Same shaking, different bonds: margin comments on the driven Hubbard model

Beside "a square lattice is shaken"

K atoms of mass 40 amu, treated as fermions with two internal states, fill a square lattice with one atom per site on average. The lattice is a single-band model with assumed spacing a = 500 nm, hopping t/h = 100 Hz and on-site repulsion U/h = 800 Hz. It is displaced along x by X cos Ωt, with assumed X = 150 nm and Ω/2π = 10000 Hz. The undriven band is −2t(cos kₓa + cos k_ya), with t > 0. J₀ and J_m denote Bessel functions; J_ex denotes exchange.

Beside "the metal ends at U_c"

The criterion is that of linearised single-site DMFT at half filling, without magnetic order. It keeps one bath level at zero energy, coupled to the impurity by V ≪ U.

First the impurity. Its singlet ground state contains the ionic state with amplitude of size 4(V/U). The low-energy one-atom state left after a removal contains the bath orbital with amplitude of size 2(V/U). The two add to 6(V/U). Removal and addition each carry half the square, so the low-energy peak has weight z = 36V²/U².

Then the lattice. With low-energy self-energy (1 − 1/z)ω, measured from its value at ω = 0, the leading bath term is zM₂/ω, where M₂ is the second moment of the band. The new coupling is therefore V² → zM₂ = (36M₂/U²)V². It grows for U < U_c and shrinks for U > U_c, with

U_c = 6√M₂, M₂ = 2tₓ² + 2t_y².

Without shaking, U_c = 12t, or 1200 Hz after division by h. The model starts as a metal.

Beside "replace t by tJ₀(A)": a WRONG attempt

The next four steps contain a slip and are kept to expose it.

(1) The shaking strength is A = mΩXa/ħ = 2.97.
(2) Every bond has length a, so every bond gets t_eff = tJ₀(A), with J₀(A) = −0.249.
(3) Then U_c = 12|t_eff|, which gives U_c/h = 299 Hz. This is below U/h, so the shaken lattice is a Mott insulator.
(4) Since J₀(A) < 0, the band is inverted along both axes, with its minimum at (π/a, π/a).

Beside "the band narrows": the symptom

Remove all atoms but one. Its Hamiltonian is a sum Hₓ(t) + H_y, and the force along x does not enter H_y. The band width along y must stay 4t. The attempt gives 4t|J₀(A)| instead, so a force has changed motion at right angles to itself.

A second sign is that the attempt's answer stays the same when the shaking direction is turned, although turning it changes the work done by the force along a given bond.

Beside "every bond has length a": the faulty line

Step (2) is at fault. The phase acquired on a bond depends on the force component along that bond, and equal length does not make these components equal.

Beside "go to the moving frame": the mended derivation

In the frame of the lattice the inertial force is F(t) = mΩ²X cos Ωt, now with X as a vector. It adds −F(t)·Σrᵢnᵢ to the Hamiltonian. A unitary transformation with the zero-mean impulse ∫F dt = mΩX sin Ωt removes this term. It leaves U unchanged, because the repulsion contains site densities alone. The hopping across a bond d acquires the factor

exp(−iA_d sin Ωt) = Σ_m J_m(A_d) exp(−imΩt), A_d = mΩX·d/ħ = A cos θ_d,

where θ_d is the angle between bond and shaking direction. In the prefactor of A_d, m is the atomic mass; as an index it is an integer running from −∞ to ∞.

For ħΩ ≫ U and ħΩ ≫ 8t, the leading high-frequency Hamiltonian is the average over one period. Hence

t_d = tJ₀(A cos θ_d).

Shaking along x gives tₓ = tJ₀(A) and t_y = t. The critical repulsion becomes

U_c = 6√2 t √(1 + J₀(A)²).

This is never below 6√2 t, which corresponds to 849 Hz. The assumed U lies below that floor, so no amplitude of shaking along x brings this model to the Mott transition.

Beside "the band inverts": along which axis?

J₀ first changes sign at A = 2.405. At the present A the sign of tₓ is reversed and that of t_y is not. The band minimum therefore sits at (π/a, 0).

Shaking along the diagonal makes all bonds equivalent, yet their argument is A/√2, not A. At the same |X|, J₀(A/√2) = 0.167 is positive and the band is not inverted. Now U_c/h = 201 Hz, below U/h, and the model is a Mott insulator. The direction of shaking decides the phase.

The plot below shows U_c/h against the shaking amplitude |X| for shaking along x, for shaking along the diagonal and for the wrong attempt, with t/h = 100 Hz, a = 500 nm and Ω/2π = 10000 Hz held fixed. Along x the threshold stays above the first repulsion, U/h = 800 Hz, at every amplitude shown. Along the diagonal it falls below U/h, and the wrong attempt does so at a smaller amplitude.

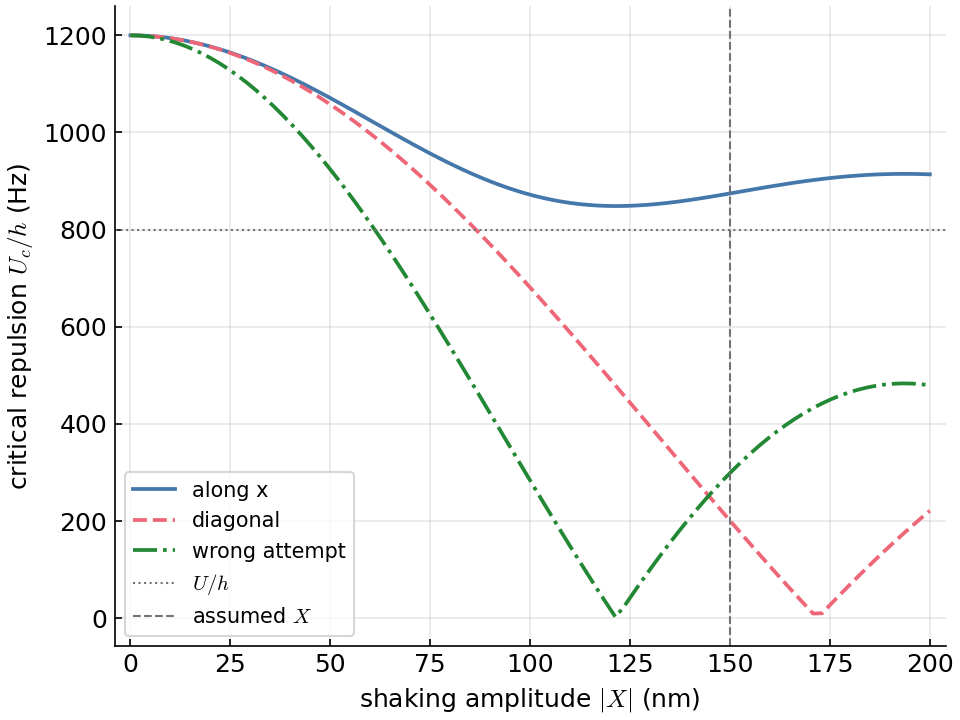

Beside "exchange follows the hopping": keep the sum

For a Mott phase, raise the repulsion to an assumed U/h = 6000 Hz and keep the other parameters. Here ħΩ ≫ U is no longer used. The premises are one atom on each site and t ≪ |U + mħΩ| for every integer m.

On one bond, the singlet reaches each of the two doubly occupied states with amplitude of size √2 t|J_m(A_d)|, at energy cost U + mħΩ. The triplet reaches neither. Second-order perturbation theory lowers the singlet by

J_ex,d = Σ_m 4t²J_m(A_d)²/(U + mħΩ),

where J_ex,d multiplies S₁·S₂ and a positive value favours antiparallel spins. Pairing m = n with m = −n gives

J_ex,d = 4t²[J₀(A_d)²/U − Σₙ 2U J_n(A_d)²/(n²ħ²Ω² − U²)], n = 1, 2, …

For ħΩ > U each term of the last sum lowers J_ex,d, so the exchange can turn negative where J₀ is small.

On x bonds J_ex/h = −0.877 Hz; on y bonds A_d = 0 and J_ex/h = 4t²/(hU) = 6.67 Hz. Using the same A on both would predict a ferromagnet. For classical spins with wave vector Q, the energy per site is proportional to J_ex,x cos Qₓa + J_ex,y cos Q_ya. Its minimum is at Q = (0, π/a): parallel spins along x, alternating from row to row along y.

Beside "how much does it matter?": the size of the error

For the first repulsion, U/h = 800 Hz, and shaking along x:

• Wrong: U_c/h = 299 Hz, a Mott insulator.
• Mended: U_c/h = 874 Hz, a metal.

The mended threshold is larger by the factor √[(1 + J₀(A)²)/(2J₀(A)²)] = 2.93. For the second repulsion, the slip replaces the y exchange of 6.67 Hz by −0.877 Hz, which reverses its sign. These values belong to the assumed lattice model.